# Magnetic symmetry criterion for the anomalous Hall vector

The antisymmetric part of the conductivity tensor has three components, which form a vector $\mathbf h$. It is shown here that $\mathbf h$ obeys the same transformation law as a ferromagnetic moment, so that a magnetic point group allows both along the same directions. A second result concerns coplanar magnets: without spin–orbit coupling $\mathbf h$ vanishes, whatever the magnetic point group allows. Both results are then applied to a model triangular antiferromagnet for the setting Mn₃Ge.

## 1. Premises and conventions

Repeated Cartesian indices are summed. The electron charge is $-e$ with $e>0$, and $j_a=\sigma_{ab}E_b$ defines the conductivity. There is no external magnetic field. Independent electrons move in a static potential $V(\mathbf r)$ and a static exchange field $\mathbf B(\mathbf r)$, measured in units of energy, which represents the magnetic order:

$$H=\frac{p^2}{2m_e}+V(\mathbf r)+\frac{\hbar}{4m_e^2c^2}\,\boldsymbol\sigma\cdot(\nabla V\times\mathbf p)+\boldsymbol\sigma\cdot\mathbf B(\mathbf r).\tag{1}$$

The third term is the spin–orbit coupling. The volume $\mathcal V$ is a periodic box that the symmetry operations below map onto itself. The velocity is $v_a=(i/\hbar)[H,r_a]$; the position operator enters through this local commutator alone.

With $H|m\rangle=\varepsilon_m|m\rangle$, $v_a^{mn}=\langle m|v_a|n\rangle$ and Fermi occupations $f_m$, the Kubo formula for a field switched on at the rate $\eta>0$ reads

$$\sigma_{ab}=\frac{e^2}{\mathcal V}\int_0^\infty\!dt\,e^{-\eta t}\sum_{mn}w_{mn}\,v_a^{mn}v_b^{nm}\,e^{i(\varepsilon_m-\varepsilon_n)t/\hbar},\qquad w_{mn}=\frac{f_m-f_n}{\varepsilon_n-\varepsilon_m}.\tag{2}$$

For equal energies $w_{mn}$ means its limit $-\partial f/\partial\varepsilon$. The weight is real and symmetric in $m,n$. The symmetry relations below hold at every $\eta>0$ and every such box, and therefore also in the limits $\mathcal V\to\infty$ and then $\eta\to0^+$ where these exist.

## 2. The antisymmetric conductivity

Split $\sigma_{ab}=S_{ab}+A_{ab}$ with $S_{ab}=S_{ba}$ and $A_{ab}=-A_{ba}$. Exchanging the names $m$ and $n$ in $\sigma_{ba}$ gives the same matrix elements as in $\sigma_{ab}$, with the opposite sign in the exponent. Half the difference therefore contains $i\sin(\Delta t/\hbar)$, where $\Delta=\varepsilon_m-\varepsilon_n$. The time integral is

$$\int_0^\infty dt\,e^{-\eta t}\sin\frac{\Delta t}{\hbar}=\frac{\hbar\Delta}{\Delta^2+\hbar^2\eta^2}.$$

Since $w_{mn}\Delta=-(f_m-f_n)$,

$$A_{ab}=-\frac{i\hbar e^2}{\mathcal V}\sum_{mn}\frac{f_m-f_n}{\Delta^2+\hbar^2\eta^2}\,v_a^{mn}v_b^{nm}.$$

Because the velocities are Hermitian, exchanging $m$ and $n$ turns $v_a^{mn}v_b^{nm}$ into its complex conjugate, while $f_m-f_n$ changes sign. The real part of the product cancels in the sum, and the imaginary part remains:

$$A_{ab}=\frac{\hbar e^2}{\mathcal V}\sum_{mn}\frac{f_m-f_n}{(\varepsilon_m-\varepsilon_n)^2+\hbar^2\eta^2}\,\mathrm{Im}\!\left[v_a^{mn}v_b^{nm}\right].\tag{3}$$

Half the sum of $\sigma_{ab}$ and $\sigma_{ba}$ contains the cosine instead, and the same exchange leaves the real part:

$$S_{ab}=\frac{e^2}{\mathcal V}\sum_{mn}w_{mn}\frac{\hbar^2\eta}{(\varepsilon_m-\varepsilon_n)^2+\hbar^2\eta^2}\,\mathrm{Re}\!\left[v_a^{mn}v_b^{nm}\right].\tag{4}$$

The anomalous Hall vector is

$$h_c=\tfrac12\epsilon_{cab}A_{ab},\qquad \mathbf h=(A_{yz},A_{zx},A_{xy}),\qquad A_{ab}=\epsilon_{abc}h_c.\tag{5}$$

The restriction to $A$ matters: an off-diagonal element such as $\sigma_{xy}$ may also contain the symmetric part $S_{xy}$, which is not a component of $\mathbf h$.

## 3. Transformation law

Let $G$ be the operator of a space operation $g$ with orthogonal matrix $R$ and translation $\mathbf t$, possibly combined with time reversal $T$. Set $s=+1$ if $G$ is unitary and $s=-1$ if it contains $T$ and is antiunitary. Then

$$G^{-1}r_aG=R_{ab}r_b+t_a,\qquad G^{-1}\sigma_aG=s\,\det(R)\,R_{ab}\sigma_b.\tag{6}$$

The second relation states that spin is unchanged by inversion, rotates with space, and is reversed by $T$.

Define $H'=GHG^{-1}$, with velocity $v'_a=(i/\hbar)[H',r_a]$. The states $G|m\rangle$ are eigenstates of $H'$ with the energies $\varepsilon_m$, so the occupations at the same temperature and chemical potential are unchanged. Conjugation by $G$ turns $i$ into $si$, and the constant $t_a$ drops out of the commutator:

$$G^{-1}v'_aG=\frac{si}{\hbar}[H,R_{ab}r_b+t_a]=s\,R_{ab}v_b.$$

For unitary $G$, the matrix element of $v'_a$ between $G|m\rangle$ and $G|n\rangle$ equals $R_{ab}v_b^{mn}$. For antiunitary $G$ it equals $-R_{ab}(v_b^{mn})^*$. In a product of two velocities the two minus signs cancel and the complex conjugation stays. It reverses the imaginary part in (3) and preserves the real part in (4). Hence

$$A'=s\,RAR^{\mathsf T},\qquad S'=RSR^{\mathsf T}.\tag{7}$$

To pass to the vector, use the determinant identity $\epsilon_{cab}R_{ai}R_{bj}=\det(R)\,R_{ck}\epsilon_{kij}$. Inserting (7) into (5) yields

$$h'_c=\frac s2\epsilon_{cab}R_{ai}R_{bj}A_{ij}=s\,\det(R)\,R_{ck}\,\tfrac12\epsilon_{kij}A_{ij},$$

that is,

$$\boxed{\;\mathbf h'=D(g)\,\mathbf h,\qquad D(g)=s\,\det(R)\,R.\;}\tag{8}$$

Thus $\mathbf h$ is an axial vector that is odd under time reversal.

The spin moment density $\mathbf M$ is proportional to $\sum_m f_m\langle m|\boldsymbol\sigma|m\rangle$. These expectation values are real, so complex conjugation leaves them unchanged, and (6) gives $\mathbf M'=D(g)\mathbf M$. This is the same law.

## 4. The criterion

Let $g$ be a symmetry of the magnetic crystal, so that $H'=H$. Then $\mathbf h'=\mathbf h$ and $\mathbf M'=\mathbf M$. Translations have dropped out of $D(g)$, so the constraints come from the magnetic point group $\mathcal G$, which collects the pairs $(R,s)$:

$$\mathbf h=D(g)\mathbf h,\qquad \mathbf M=D(g)\mathbf M\qquad\text{for every }g\in\mathcal G.\tag{9}$$

Averaging over the group gives the projector onto the vectors that satisfy all these conditions:

$$\Pi=\frac1{|\mathcal G|}\sum_{g\in\mathcal G}D(g),\qquad \Pi\mathbf h=\mathbf h,\qquad \Pi\mathbf M=\mathbf M.\tag{10}$$

It is a projector because $D(g)D(g')=D(gg')$, so that $D(g)\Pi=\Pi$ and $\Pi^2=\Pi$.

**Criterion.** The Hall vector lies in the subspace in which $\mathcal G$ allows a ferromagnetic moment. If $\Pi=0$, both vectors vanish. If $\Pi$ has rank one, both lie on the same axis. The criterion fixes neither their magnitudes nor their ratio, so $\mathbf M=0$ does not by itself imply $\mathbf h=0$.

Two cases follow at once.

- **$T$ combined with a translation:** here $R=1$ and $s=-1$, so $D=-1$ and $\mathbf h=-\mathbf h=0$.
- **$PT$, inversion combined with time reversal:** here $R=-1$, $\det R=-1$ and $s=-1$, so again $D=-1$ and $\mathbf h=0$.

Inversion $P$ alone has $D=+1$ and imposes no condition.

## 5. Coplanar order without spin–orbit coupling

Without the third term in (1), spin can be rotated independently of space. Let the exchange field be coplanar, $\mathbf n\cdot\mathbf B(\mathbf r)=0$ for all $\mathbf r$ with a fixed unit vector $\mathbf n$. Consider

$$\Theta=e^{-i\pi\,\mathbf n\cdot\boldsymbol\sigma/2}\,T.\tag{11}$$

Time reversal changes $\boldsymbol\sigma$ into $-\boldsymbol\sigma$. The spin rotation by $\pi$ about $\mathbf n$ then reverses the components perpendicular to $\mathbf n$ once more. Altogether,

$$\Theta\,\boldsymbol\sigma_\perp\Theta^{-1}=\boldsymbol\sigma_\perp,\qquad \Theta\,\sigma_n\Theta^{-1}=-\sigma_n,\qquad \Theta\,\mathbf r\,\Theta^{-1}=\mathbf r,\qquad \Theta\,\mathbf p\,\Theta^{-1}=-\mathbf p.\tag{12}$$

The exchange term contains $\boldsymbol\sigma_\perp$ alone and is invariant, as are $p^2/2m_e$ and $V$. So $\Theta$ is a symmetry of $H$.

The derivation of (7) used the action of $G$ on position and on the imaginary unit, and made no use of its action on spin. It therefore applies to $\Theta$ with $R=1$ and $s=-1$:

$$\mathbf h=-\mathbf h=0\qquad\text{(coplanar order, no spin–orbit coupling)}.\tag{13}$$

The moment follows a different rule here, because its transformation does involve the spin rotation: by (12), $\mathbf M_\perp$ is left free. Collinear order is a special case of coplanar order. A collinear ferromagnet without spin–orbit coupling thus has $\mathbf h=0$ even though $\mathbf M\neq0$.

Now restore the spin–orbit term and write $\mathbf K=\nabla V\times\mathbf p$. Since $\Theta\mathbf K\Theta^{-1}=-\mathbf K$, equation (12) gives

$$\Theta\,\sigma_nK_n\Theta^{-1}=\sigma_nK_n,\qquad \Theta\,\boldsymbol\sigma_\perp\!\cdot\mathbf K_\perp\Theta^{-1}=-\boldsymbol\sigma_\perp\!\cdot\mathbf K_\perp .$$

Multiply the two parts by separate factors $\lambda_n$ and $\lambda_\perp$. The operator $\Theta$ maps $H(\lambda_n,\lambda_\perp)$ onto $H(\lambda_n,-\lambda_\perp)$, and (7) with $R=1$, $s=-1$ gives

$$\mathbf h(\lambda_n,-\lambda_\perp)=-\mathbf h(\lambda_n,\lambda_\perp).\tag{14}$$

For coplanar order the Hall vector is an odd function of the spin–orbit component that acts on in-plane spin. The component along $\mathbf n$ cannot produce it alone.

## 6. A triangular antiferromagnet

The model system for the setting Mn₃Ge consists of identical kagome layers stacked directly above one another along $z$. This geometry and the order below are assumptions of the model. The potential has the lattice translations and the point group $6/mmm$ about a hexagon centre, and no further spatial symmetry. The three sublattices lie at the azimuths $\varphi_i=0,\ 2\pi/3,\ 4\pi/3$ from that centre. Opposite corners of a hexagon belong to the same sublattice. The exchange field is a sum of equal spherical profiles centred on the sites, with directions

$$\mathbf m_i=(\cos(\psi-\varphi_i),\ \sin(\psi-\varphi_i),\ 0).\tag{15}$$

The directions turn against the azimuth of the sites, and $\sum_i\mathbf m_i=0$. Each operation moves the sites by $R$ and acts on the directions by $D(g)$, which changes the angle $\psi$ as follows:

| Operation | New angle |
|---|---|
| $C_{3z}$ | $\psi-2\pi/3$ |
| $C_{2z}$ | $\psi+\pi$ |
| $C_{2x}$ | $-\psi$ |
| $P$ | $\psi$ |
| $T$ | $\psi+\pi$ |

For example, $C_{3z}$ carries the direction angle $\psi-\varphi_i$ to $\psi-\varphi_i+2\pi/3$ on the site at $\varphi_i+2\pi/3$. By (15) this is the order with angle $\psi+4\pi/3$, equivalent to $\psi-2\pi/3$.

Take $\psi=0$. The listed operations generate $6/mmm$ together with its products with $T$, a group of 48 elements. They carry $\psi=0$ to the six multiples of $\pi/3$. By the orbit–stabiliser theorem $48/6=8$ elements preserve the order. They are

$$\{E,\ C_{2x},\ TC_{2y},\ TC_{2z}\}\quad\text{and their products with }P.$$

Since $D(P)=1$, the average over eight elements reduces to one over four:

$$\Pi=\tfrac14\left[\mathrm{diag}(1,1,1)+\mathrm{diag}(1,-1,-1)+\mathrm{diag}(1,-1,1)+\mathrm{diag}(1,1,-1)\right]=\mathrm{diag}(1,0,0).\tag{16}$$

The Hall vector is allowed along $x$ and forbidden along $y$ and $z$, so $\mathbf h=(h,0,0)$ with $h=A_{yz}$. Applying (8) with $C_{3z}$ and $T$ to this order gives the other five:

$$\mathbf h(\psi)=h\,(\cos\psi,\,-\sin\psi,\,0),\qquad \psi=0,\ \pi/3,\ \dots,\ 5\pi/3.\tag{17}$$

The opposite sense of rotation, $\mathbf m_i=(\cos(\psi+\varphi_i),\sin(\psi+\varphi_i),0)$, also has zero sum but preserves $C_{3z}$. That removes $h_x$ and $h_y$. The mirror $M_z=PC_{2z}$ reverses in-plane axial vectors, so $TM_z$ preserves this order. It has $D=\mathrm{diag}(1,1,-1)$ and removes $h_z$. Hence $\mathbf h=0$ for every $\psi$. The two orders differ in symmetry, not in the sum of their exchange directions.

The order (15) allows an in-plane Hall vector, whereas the opposite sense of rotation gives zero at every angle. The figure shows the components $h_x$ and $h_y$ of both orders against $\psi$, divided by the constant $h$ of (17), which is taken to be nonzero. For the order (15) they are marked only at the six angles covered by (17), where at least one of them is always nonzero.

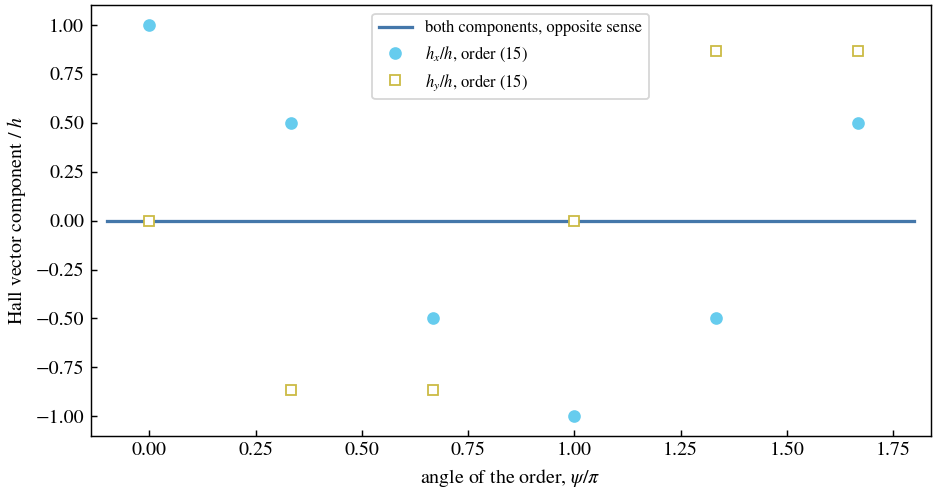

## 7. Numerical illustration: a metal line

A long line of the model metal with $\psi=0$ carries a current $I=$ 1 mA along $z$. Its width along $y$ is $w=$ 2000 nm and its thickness along $x$ is $d=$ 100 nm. The rate $\eta$ is kept finite to represent relaxation. By (7), $C_{2x}$ and $TC_{2z}$ make $S$ diagonal, so

$$\sigma=\begin{pmatrix}\sigma_x&0&0\\0&\sigma_y&h\\0&-h&\sigma_z\end{pmatrix}.$$

The conductivities are assumed: $\sigma_y=$ 8 × 10⁵ A/(V m), $\sigma_z=$ 10⁶ A/(V m) and $h=$ 10⁴ A/(V m). By (14), a nonzero $h$ presupposes a spin–orbit component acting on in-plane spin.

The current density is uniform, $j_z=I/(wd)=$ 5.00 × 10⁹ A/m², and no current flows sideways. The condition $j_y=\sigma_yE_y+hE_z=0$ gives $E_y=-hE_z/\sigma_y$. Inserting this into $j_z=-hE_y+\sigma_zE_z$ gives

$$E_y=-\frac{h\,j_z}{\sigma_y\sigma_z+h^2},\qquad V_{\mathrm H}=wE_y,\tag{18}$$

where $V_{\mathrm H}$ is the integral of $E_y$ across the line in the direction $+y$. The numbers are $E_y=$ −62.5 V/m and

$$V_{\mathrm H}=−0.125\ \mathrm{mV}.$$

The condition $j_x=\sigma_xE_x=0$ gives $E_x=0$, so there is no Hall voltage across the thickness. Reversing all exchange directions, $\psi=\pi$, changes $h$ to $-h$ by (17) and the voltage to 0.125 mV. For the opposite sense of rotation $h=0$, and the Hall voltage vanishes.